# Class C network: from SU(2) links to percolation hulls

## Premises and conventions

I start from a singlet superconductor with Hermitian hopping $h$ and symmetric pairing $\Delta$. With $d_1=c_\uparrow$ and $d_2=c_\downarrow^\dagger$ the Hamiltonian becomes, up to a constant, $d^\dagger\mathcal H d$ with
$$\mathcal H=\begin{pmatrix}h&\Delta\\ \Delta^\dagger&-h^T\end{pmatrix},\qquad \sigma_y\mathcal H^T\sigma_y=-\mathcal H .$$
Hence $U=e^{-i\mathcal H\tau_0/\hbar}$ obeys $\sigma_yU^*\sigma_y=U$. A $2\times2$ unitary block with this property lies in SU(2). This motivates the model.

**Network.** Directed edges meet at nodes with two incoming and two outgoing edges. Edge $e$ carries a matrix $u_e$, drawn independently from the Haar measure of SU(2). Each node scatters its incoming edges 1, 2 into its outgoing edges 1, 2 by
$$S=\begin{pmatrix}c&s\\-s&c\end{pmatrix},\qquad c=\cos\theta,\quad s=\sin\theta,$$
times the unit matrix in the two-component space. One time step is $\mathcal U_{e'e}=S_{e'e}u_e$. I give each edge a real factor $0\le z_e<1$, put $Z=\mathrm{diag}(z_e)$, and define $\mathcal G=(1-Z\mathcal U)^{-1}$. Angle brackets denote the average over links.

**Quaternions.** Every block $A$ that occurs at real $z_e$ is a real combination of products of SU(2) matrices. So $A=rg$ with $r\ge0$ and $g\in$ SU(2). I write $\bar A=A^\dagger$, so that $A\bar A=\det A=r^2$.

**Percolation input.** For critical bond percolation on the square lattice I take as premises the correlation length $\xi\sim|p-\tfrac12|^{-4/3}$, the hull length $N\sim R^{7/4}$ for a hull of size $R$, and scale invariance at $p=\tfrac12$.

## Step 1: three Haar integrals

The eigenvalues of $u$ are $e^{\pm i\alpha}$, with density $(2/\pi)\sin^2\alpha$ on $[0,\pi]$. Since $\sin^2\alpha=(1-\cos2\alpha)/2$, I get $\langle u^n\rangle=\langle\cos n\alpha\rangle$, which is 1 for $n=0$, $-\tfrac12$ for $n=2$, and 0 for the other $n\ge1$. For $0\le r<1$, expansion in $r$ gives
$$\langle\log\det(1-ru)\rangle=-2\sum_{n\ge1}\frac{r^n}{n}\langle\cos n\alpha\rangle=\frac{r^2}{2},\qquad \langle(1-ru)^{-1}u\rangle=-\frac r2 .$$
Also $1/\det(1-ru)=\sum_n r^n\chi_n(u)$, with $\chi_n$ the SU(2) character of spin $n/2$. The characters with $n\ge1$ average to zero, hence $\langle1/\det(1-ru)\rangle=1$.

For $A=rg$ the product $ug$ is again Haar distributed. The first result therefore reads $\langle\log\det(1-uA)\rangle=\tfrac12\det A$.

## Step 2: a node splits into two classical choices

I single out one node. If one of its outgoing edges is also one of its incoming edges, I write that link as a product of two independent Haar matrices and cut it between them; its distribution does not change.

Eliminating the rest of the network by a Schur complement gives
$$\det(1-Z\mathcal U)=D_0\det(1-uY),\qquad Y=SvW .$$
Here $u=\mathrm{diag}(u_1,u_2)$ holds the outgoing links and $v=\mathrm{diag}(v_1,v_2)$ the incoming ones. $W$ carries amplitude from the outgoing to the incoming links through the rest. Neither $D_0$ nor $W$ depends on $S,u,v$.

The expansions of Step 1 need return amplitudes below 1. Let $q=\max z_e<1$. Let $x$ be the amplitude on the retained edges, $Fx$ its first return, and $y$ the accumulated amplitude on the eliminated edges. One step maps $(x,y)$ to $(Fx,y)$, so $\|Fx\|^2+\|y\|^2\le q^2(\|x\|^2+\|y\|^2)$. Hence $\|Fx\|\le q\|x\|$.

**Average over the outgoing links.** A second Schur complement gives
$$\det(1-uY)=\det(1-u_1Y_{11})\det(1-u_2Q),\qquad Q=Y_{22}+Y_{21}RY_{12},$$
with $R=(1-u_1Y_{11})^{-1}u_1$. The average over $u_2$ turns the last logarithm into $\tfrac12\det Q$. For $2\times2$ matrices, $\det(a+b)=\det a+\det b+\mathrm{tr}(a\bar b)$ when $b$ is a quaternion. Step 1 gives $\langle R\rangle=-\tfrac12\bar Y_{11}$ and $\langle\det R\rangle=1$. With $d_{ij}=\det Y_{ij}$,
$$\langle\log\det(1-uY)\rangle_u=\tfrac12\Big[d_{11}+d_{22}+d_{12}d_{21}-\tfrac12\mathrm{tr}\big(Y_{22}\,\overline{Y_{21}\bar Y_{11}Y_{12}}\big)\Big].$$
The $4\times4$ determinant, expanded by the same rule, is
$$\det Y=d_{11}d_{22}+d_{12}d_{21}-\mathrm{tr}\big(Y_{22}\,\overline{Y_{21}\bar Y_{11}Y_{12}}\big).$$
I eliminate the trace:
$$\langle\log\det(1-uY)\rangle_u=\tfrac12\Big[d_{11}+d_{22}+\tfrac12\big(d_{12}d_{21}-d_{11}d_{22}+\det Y\big)\Big].$$

**Average over the incoming links.** Let $w_{ij}=\det W_{ij}$ and $k_j=\mathrm{tr}(v_1W_{1j}\overline{v_2W_{2j}})$. Then
$$\begin{aligned}
d_{11}&=c^2w_{11}+s^2w_{21}+cs\,k_1, & d_{21}&=s^2w_{11}+c^2w_{21}-cs\,k_1,\\
d_{12}&=c^2w_{12}+s^2w_{22}+cs\,k_2, & d_{22}&=s^2w_{12}+c^2w_{22}-cs\,k_2 .
\end{aligned}$$
The products $k_1k_2$ cancel in the combination I need:
$$d_{12}d_{21}-d_{11}d_{22}=(c^2-s^2)(w_{12}w_{21}-w_{11}w_{22})+cs\,[k_2(w_{11}+w_{21})-k_1(w_{12}+w_{22})].$$
Each $k_j$ is odd in $v_1$ and averages to zero. Moreover $\det Y=\det W$ does not depend on $\theta$. What remains is linear in $c^2$ and $s^2=1-c^2$, so
$$\boxed{\langle\log\det(1-Z\mathcal U)\rangle_\theta=c^2\langle\cdots\rangle_{\theta=0}+s^2\langle\cdots\rangle_{\theta=\pi/2}}$$
At $\theta=\pi/2$ the minus sign in $S$ is absorbed by the Haar measure. The node has become a classical switch: incoming $i$ leaves through outgoing $i$ with probability $c^2$, and the two are exchanged with probability $s^2$.

## Step 3: the loop sum

I repeat Step 2 at every node. Each configuration $C$ of switches has a product probability $P(C)$ and breaks the network into closed loops $\ell$. On a loop the product of links is one Haar matrix, so Step 1 gives
$$\langle\log\det(1-Z\mathcal U)\rangle=\frac12\sum_CP(C)\sum_{\ell\in C}\prod_{e\in\ell}z_e^2 .\tag{1}$$

On the Chalker–Coddington lattice I colour the plaquettes black and white like a checkerboard. I label the edges so that the passage $i\to i$ turns around a corner of a black plaquette, and the exchange turns around a corner of a white one. The exchange joins the two black plaquettes at the node. I call this an open bond, with probability $p=s^2$. The black plaquettes are then the sites of a square lattice, and the loops are the hulls of its bond-percolation clusters. By duality and Kesten's theorem, the critical point is $p=\tfrac12$.

## Step 4: mean Green function and density of states

Differentiating the determinant gives $z_e\partial_{z_e}\log\det(1-Z\mathcal U)=2-\mathrm{tr}\,\mathcal G_{ee}$. I apply this to (1) and then set all $z_e=z$:
$$\langle\mathrm{tr}\,\mathcal G_{ee}(z)\rangle=2-\sum_NP_Nz^{2N}.\tag{2}$$
$P_N$ is the probability that the hull through $e$ has $N$ edges. In a finite closed network $\sum_NP_N=1$. Both sides are analytic for $|z|<1$, so (2) also holds for complex $z$ there.

Let $\mathcal U$ have eigenvalues $e^{-i\theta_k}$, and let $\rho(\varepsilon)=\langle\sum_k|\psi_k(e)|^2\delta(\varepsilon-\theta_k)\rangle$, which integrates to 2 over one period. For $z\to e^{i\varepsilon}$ from inside the unit circle, $\mathrm{Re}\langle\mathrm{tr}\,\mathcal G_{ee}\rangle=1+\pi\rho(\varepsilon)$. Therefore
$$\rho(\varepsilon)=\frac1\pi\Big[1-\sum_NP_N\cos2N\varepsilon\Big]=\frac2\pi\sum_NP_N\sin^2N\varepsilon .\tag{3}$$

At $p=\tfrac12$ scale invariance puts of order $R^{-2}$ hulls of size about $R$ in a unit area. Each has about $R^{7/4}$ edges. An edge thus lies on a hull larger than $R$ with probability of order $R^{-1/4}\sim N^{-1/7}$. So, averaged over neighbouring $N$, $P_N\simeq A N^{-8/7}$ for large $N$. I take the infinite lattice first and then small $\varepsilon$:
$$\rho(\varepsilon)\simeq\frac{2A}\pi|\varepsilon|^{1/7}\int_0^\infty\frac{\sin^2x}{x^{8/7}}dx .$$
The integral equals $-2^{-6/7}\,\Gamma(-\tfrac17)\cos(\pi/14)=$ 4.17, which is finite and positive. Hence $\rho(E)\sim|E|^{1/7}$, with $\varepsilon=E\tau_0/\hbar$ and $\tau_0$ the time per step.

The factor $\cos2N\varepsilon$ compares $N$ with $1/|\varepsilon|$. Hulls of that length have size
$$\xi_\varepsilon\sim|\varepsilon|^{-4/7}.$$

## Step 5: mean conductance and $\nu$

I open a finite network at its contacts. Let $T_{ba}$ be the $2\times2$ transmission block from incoming lead $a$ to outgoing lead $b$. I close $b$ onto $a$ with an auxiliary edge that has a Haar link and a factor $\zeta<1$. All other leads stay open, which means $z_e=0$ there. The part of the mean log-determinant that depends on $\zeta$ is $\tfrac12\zeta^2\langle\det T_{ba}\rangle$ by Step 1. By (1) it is also $\tfrac12\zeta^2$ times the weight of classical paths from $a$ to $b$.

Now I let the interior factors tend to 1. Since $T_{ba}$ is a quaternion, $\mathrm{tr}\,T_{ba}T_{ba}^\dagger=2\det T_{ba}$, so the mean conductance, in units of the conductance quantum for the conserved spin, is
$$\langle g\rangle=2\sum_{a,b}P(a\to b).\tag{4}$$
Here $P(a\to b)$ is the probability that the hull path entering at $a$ leaves at $b$. Away from $p=\tfrac12$, long hull paths are cut off at the percolation correlation length. The length governing the mean conductance therefore diverges as $|p-\tfrac12|^{-\nu}$ with $\nu=4/3$.

## Step 6: wave-function moments

I keep $z=e^{-\gamma}$ real, and consider
$$K=\mathrm{tr}\,\mathcal G_{ee}-1=\frac12\sum_k|\psi_k(e)|^2\frac{1-z^2}{1-2z\cos\theta_k+z^2}.$$
This is the local density of states, times $\pi$, smoothed over a width $\gamma$.

Eliminating all edges except $e$ leaves $\mathcal G_{ee}=(1-ru)^{-1}$, with $u$ Haar distributed and independent of the return modulus $r<1$. So
$$K=\frac{1-r^2}{1-2r\cos\alpha+r^2}.$$
I change the angle to $\alpha'$ by $e^{i\alpha'}=(e^{i\alpha}-r)/(1-re^{i\alpha})$. This gives $d\alpha'=K\,d\alpha$ and $\sin\alpha'=K\sin\alpha$. The inverse map has $r\to-r$, so $1/K$ is the same function $K$ taken at $\pi-\alpha'$. Hence, at fixed $r$,
$$\langle K^q\rangle_\alpha=\frac2\pi\int_0^\pi\sin^2\!\alpha'\,(1/K)^{3-q}d\alpha'=\langle K^{3-q}\rangle_\alpha .$$
Step 1 gives $\langle K\rangle_\alpha=1-r^2$. So $\langle K^2\rangle_\alpha=1-r^2$ as well, and $\langle K^3\rangle_\alpha=\langle K^0\rangle_\alpha=1$.

The part of (1) that depends on $z_e$ gives $\langle r^2\rangle=\sum_NP_Ne^{-2N\gamma}$. Averaging over the rest of the network,
$$\langle K\rangle=\langle K^2\rangle=\sum_NP_N(1-e^{-2N\gamma}),\qquad\langle K^3\rangle=1.\tag{5}$$
At criticality the sum scales as $\gamma^{1/7}\sim\xi_\gamma^{-1/4}$, with $\xi_\gamma\sim\gamma^{-4/7}$. Writing $\langle K^q\rangle\sim\xi_\gamma^{-x_q}$, I read off $x_1=x_2=\tfrac14$ and $x_3=0$.

To reach single wave functions in a system of side $L$, I choose $\gamma_L\sim L^{-7/4}$, so that $\xi_\gamma\sim L$. The number of levels within $\gamma_L$ of zero is of order $L^2\gamma_L^{8/7}\sim1$. My scaling premise is that these few levels carry the moments of $K$ at this width. Then $K\sim|\psi|^2/\gamma_L$, and
$$\langle|\psi|^{2q}\rangle\sim\gamma_L^q L^{-x_q}=L^{-7q/4-x_q}.$$
With the definition $\langle|\psi|^{2q}\rangle\sim L^{-2q-\Delta_q}$ this means
$$\Delta_q=x_q-\frac q4,\qquad \Delta_2=-\frac14,\qquad\Delta_3=-\frac34 .$$
The exponent that vanishes at $q=3$ is $x_3$, which belongs to the density of states; $\Delta_3$ itself does not vanish.

## Step 7: a weak Zeeman field

Let a field $B$ couple to the spin with energy $E_Z=\tfrac12g_s\mu_BB$. In the $d$ operators, $n_\uparrow-n_\downarrow=d_1^\dagger d_1+d_2^\dagger d_2-1$. The Zeeman term therefore adds $E_Z$ times the unit matrix to $\mathcal H$. Every step acquires the phase $e^{-i\varepsilon}$ with
$$\varepsilon=\frac{E_Z\tau_0}{\hbar}.$$
So the field acts as a shift of energy, and its length is $\xi_\varepsilon\sim|\varepsilon|^{-4/7}$.

Equation (2) still gives the mean density at this complex $z$. Equation (4) used $\mathrm{tr}\,TT^\dagger=2\det T$, which rests on quaternion blocks, and the phase removes that property. For the localisation length in a field I therefore need scaling premises. I write $m=p-\tfrac12$ and take $m$ and $\varepsilon$ as the two relevant variables:
$$\xi(m,\varepsilon)=|\varepsilon|^{-4/7}X\!\left(m|\varepsilon|^{-3/7}\right).$$
The argument follows from $m\,\xi_\varepsilon^{1/\nu}$, since $\tfrac47\cdot\tfrac34=\tfrac37$. I further take as a premise that the field splits the transition into two.

The two critical points are symmetric. A reflection that exchanges black and white plaquettes maps $p$ to $1-p$, leaves $\varepsilon$ unchanged, and produces signs that the Haar measure absorbs. So $X$ diverges at arguments $\pm\kappa$, with a constant $\kappa$, and
$$\boxed{p_\pm=\frac12\pm\kappa|\varepsilon|^{3/7}}\tag{6}$$

## Numerical illustration: the split transition

I take a model film of a singlet superconductor in a field of 0.05 T that couples to the spin. The following are assumed parameters of the model: $g_s=$ 2, a link time $\tau_0=$ 1 ps, a link length $a=$ 25 nm, and a splitting amplitude $\kappa=$ 0.5. I also assume unit amplitude in the field length, $\xi_\varepsilon=a\,\varepsilon^{-4/7}$.

The Zeeman energy is $E_Z=$ 0.00289 meV, and the phase per link is
$$\varepsilon=\frac{E_Z\tau_0}{\hbar}.$$
Its value is 0.00440, small compared with 1. The field length is then $\xi_\varepsilon=$ 556 nm.

Equation (6) gives a half-splitting $\kappa\varepsilon^{3/7}=$ 0.0489. The single transition at $p=\tfrac12$ is replaced by two, at

| Transition | $p$ |
|---|---|
| lower | 0.451 |
| upper | 0.549 |

If I double the field, the half-splitting grows by the factor $2^{3/7}=$ 1.35, to 0.0658. The field length shrinks to 374 nm. At $p=\tfrac12$ the mean density of states at zero energy grows by $2^{1/7}=$ 1.10 in the scaling regime. In this model, twice the field thus gives less than twice the splitting.

The open-bond probability $p$ is varied along the horizontal axis, and the curve shows the field $B$ at which (6) places a transition at that $p$, with $g_s=$ 2, $\tau_0=$ 1 ps and $\kappa=$ 0.5 held fixed. Each horizontal line, at 0.05 T and 0.100 T, meets the curve at $p_-$ and $p_+$. The two branches join at $p=\tfrac12$ for zero field, and the flat bottom of the curve shows that a weak field already separates the transitions noticeably.

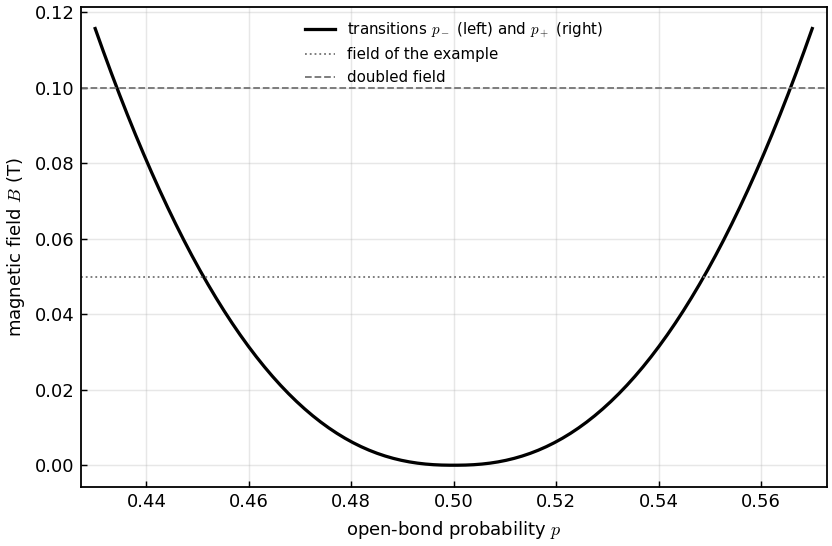

